## Assist-feature interference under a symmetric dipole

A weak assist feature changes the peak of a neighbouring space because the two image fields add before the intensity is formed. The change is derived here to first order in the assist amplitude. It is a product of three factors: one for the mask phase, one for the illumination and one for the pupil.

### Premises and conventions

1. The mask varies along $x$ alone. Lengths are measured on the image scale, so mask lengths are divided by the reduction ratio of the projection optics. The wavelength is $\lambda$ and $k=2\pi/\lambda$. The time factor is $e^{-i\omega t}$.
2. The electric field points along the mask lines, perpendicular to $x$. All plane waves that form the image then have parallel fields, which add as scalars.
3. The pupil passes every direction sine $p$ with $|p|\le \mathrm{NA}$ with the same real factor 1 and blocks the rest. The image is in focus and free of aberrations.
4. The source consists of two mutually incoherent point poles of equal power. On the image scale they illuminate the mask with fields $e^{iksx}$ and $e^{-iksx}$, where $0<s<\mathrm{NA}$.
5. The mask is dark apart from a main space centred at $x=0$ and an assist centred at $x=d>0$, which do not overlap. The main space has a real, even field transmission $m(x)$ that vanishes for $|x|>w/2$.
6. The assist is narrow and has the complex strength $Be^{i\psi}$ with $B>0$. The strength is the field transmission times the opening width, and $\psi$ is the phase relative to the main space. Mask thickness enters through $B$ and $\psi$, which are taken to be the same for both poles.
7. Without the assist, the image of the main space has a maximum at $x=0$ with a negative second derivative.

Throughout,

$$g(z)=\frac{\sin z}{z},\qquad g(0)=1 .$$

### Image field for one pole

For the pole with sine $s$, the field leaving the mask is $t(x)e^{iksx}$, where $t$ is the total transmission. Its component with direction sine $p$ has the amplitude

$$F_s(p)=\int t(x')\,e^{-ik(p-s)x'}\,dx' .$$

The inverse Fourier transform runs over the spatial angular frequency $kp$. Since $k\,dp/(2\pi)=dp/\lambda$, the field behind the pupil is

$$E_s(x)=\frac1\lambda\int_{-\mathrm{NA}}^{\mathrm{NA}}F_s(p)\,e^{ikpx}\,dp .$$

Both integrals have finite ranges, so their order can be exchanged:

$$E_s(x)=\int t(x')\,e^{iksx'}\,h(x-x')\,dx',$$

$$h(x)=\frac1\lambda\int_{-\mathrm{NA}}^{\mathrm{NA}}e^{ikpx}\,dp=\frac{2\,\mathrm{NA}}{\lambda}\,g(k\,\mathrm{NA}\,x).$$

The function $h$ is real and even because the pupil is real and symmetric.

### Field of the narrow assist

Consider first an assist opening of finite width $v$ and uniform transmission $(B/v)e^{i\psi}$. Its amplitude at pupil position $p$ is

$$\frac{B e^{i\psi}}{v}\int_{d-v/2}^{d+v/2}e^{-ik(p-s)x'}dx'
=Be^{i\psi}e^{-ik(p-s)d}\;g\!\left(\frac{k(p-s)v}{2}\right).$$

Inside the pupil $|p-s|\le \mathrm{NA}+s$. The last factor therefore tends to 1 over the whole pupil when $k(\mathrm{NA}+s)v/2\to0$. This limit defines a narrow assist. The opening then acts as $Be^{i\psi}\delta(x-d)$, and its image field is

$$E_s^{\rm a}(x)=Be^{i\psi}e^{iksd}\,h(x-d).$$

The factor $e^{iksd}$ is the phase that the oblique illumination accumulates between the main space and the assist. At the centre of the main space, where $h(-d)=h(d)$,

$$E_s^{\rm a}(0)=Be^{i\psi}e^{iksd}\,h(0)\,g(u),\qquad u=k\,\mathrm{NA}\,d=\frac{2\pi\,\mathrm{NA}\,d}{\lambda}.$$

### Field of the main space

The main space alone gives

$$E_s^{\rm m}(x)=\int_{-w/2}^{w/2}m(x')\,e^{iksx'}h(x-x')\,dx' .$$

At $x=0$ the product $m(x')h(-x')$ is even. The sine part of $e^{iksx'}$ integrates to zero, and the field is real:

$$A\equiv E_s^{\rm m}(0)=\int_{-w/2}^{w/2}m(x')\,h(x')\cos(ksx')\,dx' .$$

Replacing $s$ by $-s$ leaves $A$ unchanged, so both poles give the same central field. A sign of $A$ can be absorbed by adding $\pi$ to $\psi$, and $A>0$ is taken from here on. Premise 7 excludes $A=0$, because a non-negative intensity cannot have a strict maximum of value zero.

For a clear space, $m=1$ inside the opening. Writing the product of sine and cosine as a sum gives

$$A=\frac1\pi\left[\mathrm{Si}\!\left(\frac{k(\mathrm{NA}+s)w}{2}\right)+\mathrm{Si}\!\left(\frac{k(\mathrm{NA}-s)w}{2}\right)\right],\qquad \mathrm{Si}(z)=\int_0^z g(y)\,dy .$$

The relative strength of the assist is now defined as

$$a=\frac{B\,h(0)}{A}.$$

It compares the assist's field at its own centre with the main space's field at the main centre. If the main space is also narrow, with strength $B_0$, then $A=B_0h(0)$ and $a=B/B_0$.

### Intensity at the centre

With $\theta=ksd=2\pi sd/\lambda$, the total central fields for the two poles are

$$E_{\pm s}(0)=A\left[1+a\,g(u)\,e^{i(\psi\pm\theta)}\right].$$

Taking the squared modulus gives

$$\frac{|E_{\pm s}(0)|^2}{A^2}=1+2a\,g(u)\cos(\psi\pm\theta)+a^2g(u)^2 .$$

The poles are mutually incoherent, so their intensities are averaged with equal weights. The identity

$$\tfrac12\left[\cos(\psi+\theta)+\cos(\psi-\theta)\right]=\cos\psi\cos\theta$$

yields

$$\frac{I(0)}{A^2}=1+2a\cos\psi\cos\theta\;g(u)+a^2g(u)^2 .$$

The terms $\mp\sin\psi\sin\theta$, which distinguish the poles, have cancelled.

### From the centre to the peak

A single assist makes the image asymmetric, so the peak can move away from $x=0$. It must be shown that this motion does not alter the first-order result.

Since $h$ and $m$ are real and even, changing $x'$ to $-x'$ gives $E_s^{\rm m}(-x)=[E_s^{\rm m}(x)]^*$. The main-space intensity is therefore even in $x$. Write the image as

$$\frac{I(x)}{A^2}=I_0(x)+aI_1(x)+a^2I_2(x),\qquad I_0(0)=1,\quad I_0'(0)=0,\quad I_0''(0)<0 .$$

These functions are smooth because the pupil is bounded. The implicit function theorem then gives a stationary point close to the centre:

$$x_*=-a\,\frac{I_1'(0)}{I_0''(0)}+O(a^2).$$

Its second derivative remains negative for sufficiently small $a$, so it is the displaced maximum. Inserting $x_*$ into the expansion gives

$$\frac{I(x_*)}{A^2}=1+aI_1(0)+a^2\left[I_2(0)-\frac{I_1'(0)^2}{2I_0''(0)}\right]+O(a^3).$$

The displacement is of first order, but its effect on the peak value is of second order. Reading $I_1(0)$ from the central intensity gives the result:

$$\boxed{\frac{\Delta I_{\rm peak}}{I_{\rm peak}}=2a\cos\psi\,\cos\!\left(\frac{2\pi sd}{\lambda}\right)\frac{\sin u}{u}+O(a^2),\qquad u=\frac{2\pi\,\mathrm{NA}\,d}{\lambda}}$$

### Consequences

**Zeros.** The first-order change vanishes in three cases:

- the assist is in quadrature with the main space, $\cos\psi=0$;
- the distance satisfies $d=(2n+1)\lambda/(4s)$ with $n=0,1,2,\dots$, so that the contributions of the poles cancel for every $\psi$;
- the distance satisfies $d=n\lambda/(2\,\mathrm{NA})$ with $n=1,2,\dots$, so that the assist's field has a zero at the main centre.

**A symmetric pair.** A second, identical assist at $-d$ contributes the illumination phase $e^{\mp i\theta}$. For either pole the central field becomes

$$A\left[1+2a\,g(u)\,e^{i\psi}\cos\theta\right],$$

and the first-order change is twice that of a single assist.

**Pole-dependent phase.** Let the mask topography give the assist the relative phases $\psi\pm\eta$ for the poles $\pm s$, while $A$ and $B$ stay equal for both. The cosines to be averaged are then $\cos[\psi\pm(\theta+\eta)]$. Their mean is $\cos\psi\cos(\theta+\eta)$, so the odd part of the phase shifts the illumination factor while the even part remains in $\cos\psi$.

### Second-order term for a narrow main space

When the main space is also narrow, the second-order term has a closed form. With $y=k\,\mathrm{NA}\,x$,

$$I_0=g(y)^2,\qquad I_1=2\cos\psi\cos\theta\,g(y)\,g(y-u),\qquad I_2=g(y-u)^2 .$$

The expansion $g(y)=1-y^2/6+\dots$ gives $I_0''(0)=-2/3$ and $g'(0)=0$. Since $g'$ is odd,

$$I_1'(0)=-2\cos\psi\cos\theta\,g'(u),\qquad g'(u)=\frac{\cos u-g(u)}{u}.$$

The peak position and the second-order change of its height follow as

$$y_*=-3a\cos\psi\cos\theta\,g'(u)+O(a^2),$$

$$\Delta_2=a^2\left[g(u)^2+3\cos^2\psi\cos^2\theta\,g'(u)^2\right].$$

### Numerical illustration

An assist lies at $d=$ 45 nm under a dipole with $s=$ 0.2. The model system has an assumed wavelength of 13.5 nm, an assumed numerical aperture of 0.33, an assumed relative strength $a=$ 0.1 and an assumed relative phase $\psi=$ 0.5 rad. Both openings are treated as narrow.

The illumination phase and the pupil argument are

$$\theta=4.189\ \text{rad},\qquad u=6.912.$$

The three factors are

| Factor | Value |
|---|---|
| $\cos\psi$ | 0.878 |
| $\cos\theta$ | −0.500 |
| $\sin u/u$ | 0.0850 |

The first-order change of the peak intensity is therefore

$$2a\cos\psi\cos\theta\,\frac{\sin u}{u}=−0.746\ \%.$$

The assist lowers the peak although $\cos\psi$ is positive, because the illumination factor is negative while the pupil factor is positive. Taken separately, the poles $+s$ and $-s$ change the central intensity to first order by −0.0401 % and −1.45 %, and the mean of these two values is the result above.

Averaging the intensities of the two poles turns their separate first-order changes into that of the peak, plotted here against $d$ with $s=$ 0.2, $\lambda=$ 13.5 nm, $\mathrm{NA}=$ 0.33, $a=$ 0.1 and $\psi=$ 0.5 rad held fixed. At $d=\lambda/\mathrm{NA}=$ 40.9 nm all three curves pass through zero, because the assist's field vanishes at the main centre. At $d=3\lambda/(4s)=$ 50.6 nm only the mean vanishes, because the changes for the two poles are equal and opposite.

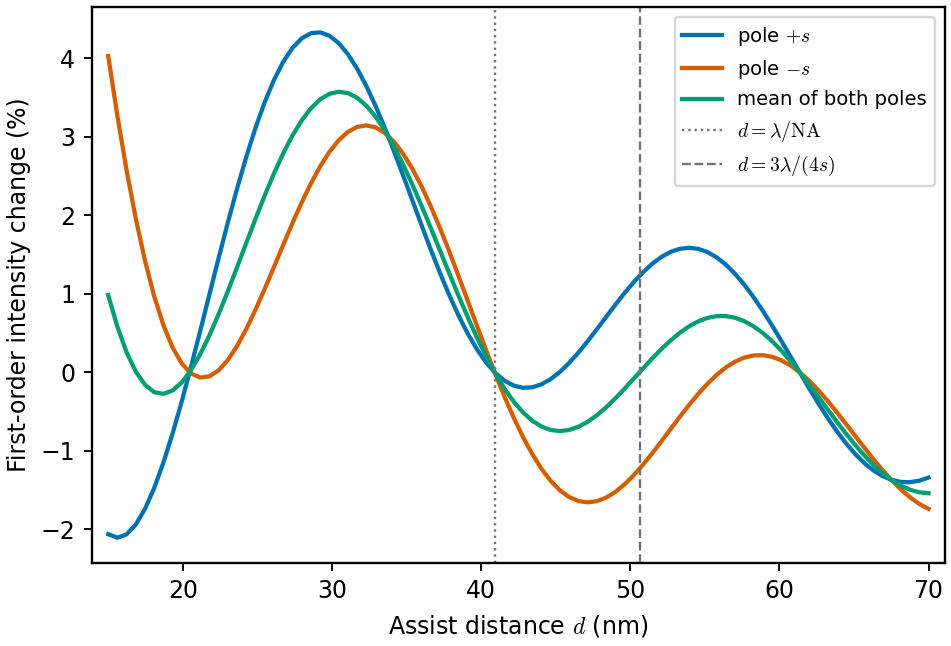

The second-order term adds 0.0136 %, which brings the change to −0.733 %. Direct maximisation of the complete two-pole intensity gives −0.733 %. The maximum lies 0.0897 nm from the main centre, on the side of the assist.